\section*{Vanishing spin splitting in an InGaN channel}

\textbf{Problem.} A $c$-plane InGaN channel lies between GaN barriers. Model it as the half-space $z>0$, with $z$ along the $c$ axis and a hard wall at the upper barrier. The lower interface, taken to lie beyond the reach of the electrons, carries a polarisation charge $-eN_p$ per unit area ($e>0$), and the field vanishes behind it. A gate above the wall sets the electron sheet density $n_s$. Treat the electrons at zero temperature in the Hartree approximation, with one occupied parabolic subband and the Fang--Howard envelope
\begin{equation}
\psi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2}.
\end{equation}
Include to first order the spin-orbit term
\begin{equation}
H_{so}=\left[\alpha+\gamma\,(b_0k_z^2-k^2)\right](\sigma_xk_y-\sigma_yk_x),
\end{equation}
where $k^2=k_x^2+k_y^2$, $k_z=-i\partial_z$, and $\sigma_x,\sigma_y$ are Pauli matrices.

The assumed model parameters, all independent of $n_s$, are the effective mass $m=0.2\,m_e$, $N_p=5.0 \times 10^{12}\ \mathrm{cm^{-2}}$, $\alpha=-0.6\ \mathrm{meV\,nm}$, $\gamma=0.3\ \mathrm{meV\,nm^3}$ and $b_0=4$. Assume also that the channel has the static permittivity of GaN along $c$, $\varepsilon=10.4\,\varepsilon_0$ (compiled value, Ioffe Institute). Find the density at which the splitting at the Fermi level vanishes.

\textbf{Result.} The splitting vanishes at a density $n_s>0$ that satisfies both
\begin{equation}\label{eq:zero}
n_s=\frac{1}{2\pi}\left(\frac{\alpha}{\gamma}+\frac{b_0b^2}{4}\right)
\end{equation}
and
\begin{equation}\label{eq:width}
b^3=\frac{48\pi}{a}\left(N_p+\frac{11}{32}n_s\right),\qquad a=\frac{4\pi\varepsilon\hbar^2}{me^2}.
\end{equation}
In this model the solution compatible with one occupied subband is $n_s=1.66 \times 10^{12}\ \mathrm{cm^{-2}}$.

\textbf{Solution.} \emph{Splitting.} The envelope gives $\langle k_z^2\rangle=\int_0^\infty\psi'^2\,dz=b^2/4$. Since $\sigma_xk_y-\sigma_yk_x$ has eigenvalues $\pm k$, the splitting is
\begin{equation}
\Delta(k)=2k\left|\alpha+\gamma\left(b_0b^2/4-k^2\right)\right|.
\end{equation}
For $k>0$ it vanishes at $k^2=\alpha/\gamma+b_0b^2/4$. When this happens at the Fermi level, both spin branches share one Fermi circle, so $k_F^2=2\pi n_s$, which proves \eqref{eq:zero}.

\emph{Envelope.} The potential energy is $e^2N_pz/\varepsilon+V_H$. Poisson's equation $V_H''=-e^2n_s\psi^2/\varepsilon$, with $V_H(0)=0$ and $V_H'(\infty)=0$, gives
\begin{equation}
V_H=\frac{e^2n_s}{\varepsilon b}\left[3-e^{-bz}\left(3+2bz+\tfrac12b^2z^2\right)\right].
\end{equation}
Integration yields $\langle z\rangle=3/b$ and $\langle V_H\rangle=33e^2n_s/(16\varepsilon b)$. Counting each electron pair once halves the latter term, so the confinement energy per electron is
\begin{equation}
E(b)=\frac{\hbar^2b^2}{8m}+\frac{3e^2}{\varepsilon b}\left(N_p+\frac{11}{32}n_s\right).
\end{equation}
Setting $dE/db=0$ proves \eqref{eq:width}.

\emph{Self-consistency.} Eliminating $n_s$ leaves the cubic
\begin{equation}
\frac{4a}{33}\,b^3-\frac{b_0}{4}\,b^2-\left(\frac{\alpha}{\gamma}+\frac{64\pi}{11}N_p\right)=0.
\end{equation}
With $a=2.752\ \mathrm{nm}$ and $\alpha/\gamma=-2\ \mathrm{nm^{-2}}$ it reads
\begin{equation}
(0.33354\ \mathrm{nm})\,b^3-b^2+1.0861\ \mathrm{nm^{-2}}=0.
\end{equation}
Descartes' rule allows at most two positive roots. They and their densities from \eqref{eq:zero} are
\begin{equation}
\begin{aligned}
b_-&=1.4505\ \mathrm{nm^{-1}}, & n_-&=1.66 \times 10^{12}\ \mathrm{cm^{-2}},\\
b_+&=2.4601\ \mathrm{nm^{-1}}, & n_+&=6.45 \times 10^{13}\ \mathrm{cm^{-2}}.
\end{aligned}
\end{equation}
Freezing $b$ at its empty-channel value, $1.399\ \mathrm{nm^{-1}}$, would give $k_F^2=-0.042\ \mathrm{nm^{-2}}$ and hence no solution.

The spin-orbit coefficient at the Fermi level rises through zero at $n_-=1.66 \times 10^{12}\ \mathrm{cm^{-2}}$ when the envelope narrows with density according to \eqref{eq:width}, but only grows more negative when $b$ is frozen. The figure shows this coefficient, $\alpha+\gamma(b_0b^2/4-k_F^2)$ with $k_F^2=2\pi n_s$, against $n_s$ for $N_p=5.0 \times 10^{12}\ \mathrm{cm^{-2}}$ and the other assumed parameters; the splitting is $2k_F$ times its magnitude. The second root, $n_+$, lies far beyond the plotted range.

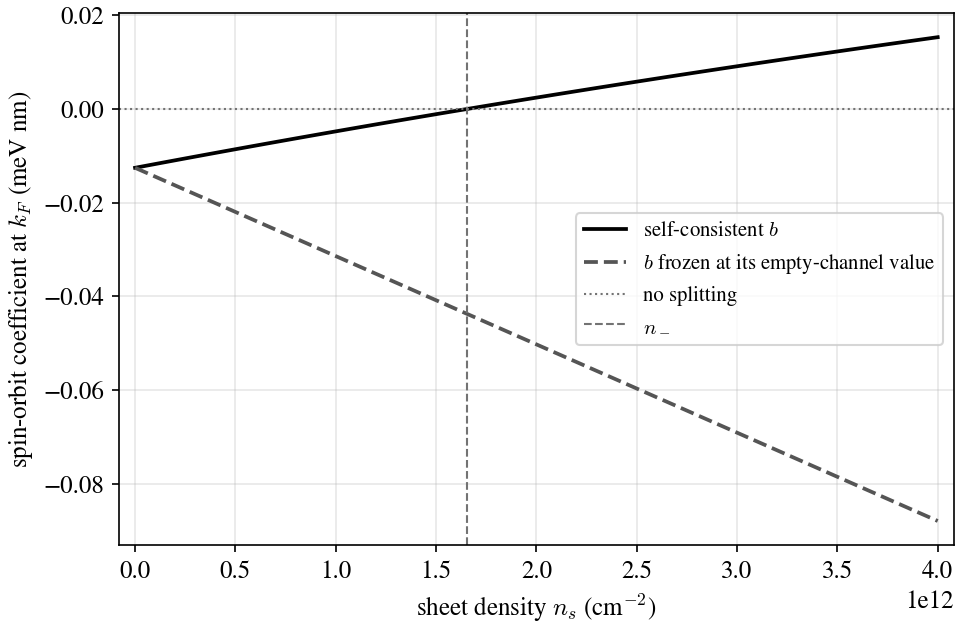

\emph{Subband occupation.} Measured from the potential energy at $z=0^+$, the Fermi level is
\begin{equation}
\mu=\frac{\hbar^2b^2}{8m}+\frac{e^2}{\varepsilon b}\left(3N_p+\frac{33}{16}n_s\right)+\frac{\pi\hbar^2n_s}{m}.
\end{equation}
Without $V_H$ the well is triangular, and its second level is
\begin{equation}
E_A=\zeta\left[\frac{\hbar^2}{2m}\left(\frac{e^2N_p}{\varepsilon}\right)^2\right]^{1/3}=0.462\ \mathrm{eV},
\end{equation}
where $-\zeta=-4.088$ is the second zero of the Airy function $\mathrm{Ai}$. Because $V_H$ rises monotonically from $0$ to $3e^2n_s/(\varepsilon b)$, the min--max theorem bounds the second subband edge $E_2$:
\begin{equation}
E_A\le E_2\le E_A+\frac{3e^2n_s}{\varepsilon b}.
\end{equation}
At $n_+$, $\mu=2.11\ \mathrm{eV}$ exceeds the upper bound of $1.83\ \mathrm{eV}$, so this root contradicts the one-subband premise. At $n_-$, $\mu=0.341\ \mathrm{eV}$ lies below $E_A$, and the second subband is empty. The model's splitting therefore vanishes at
\begin{equation}
n_s=1.66 \times 10^{12}\ \mathrm{cm^{-2}},\qquad k_F=0.323\ \mathrm{nm^{-1}}.
\end{equation}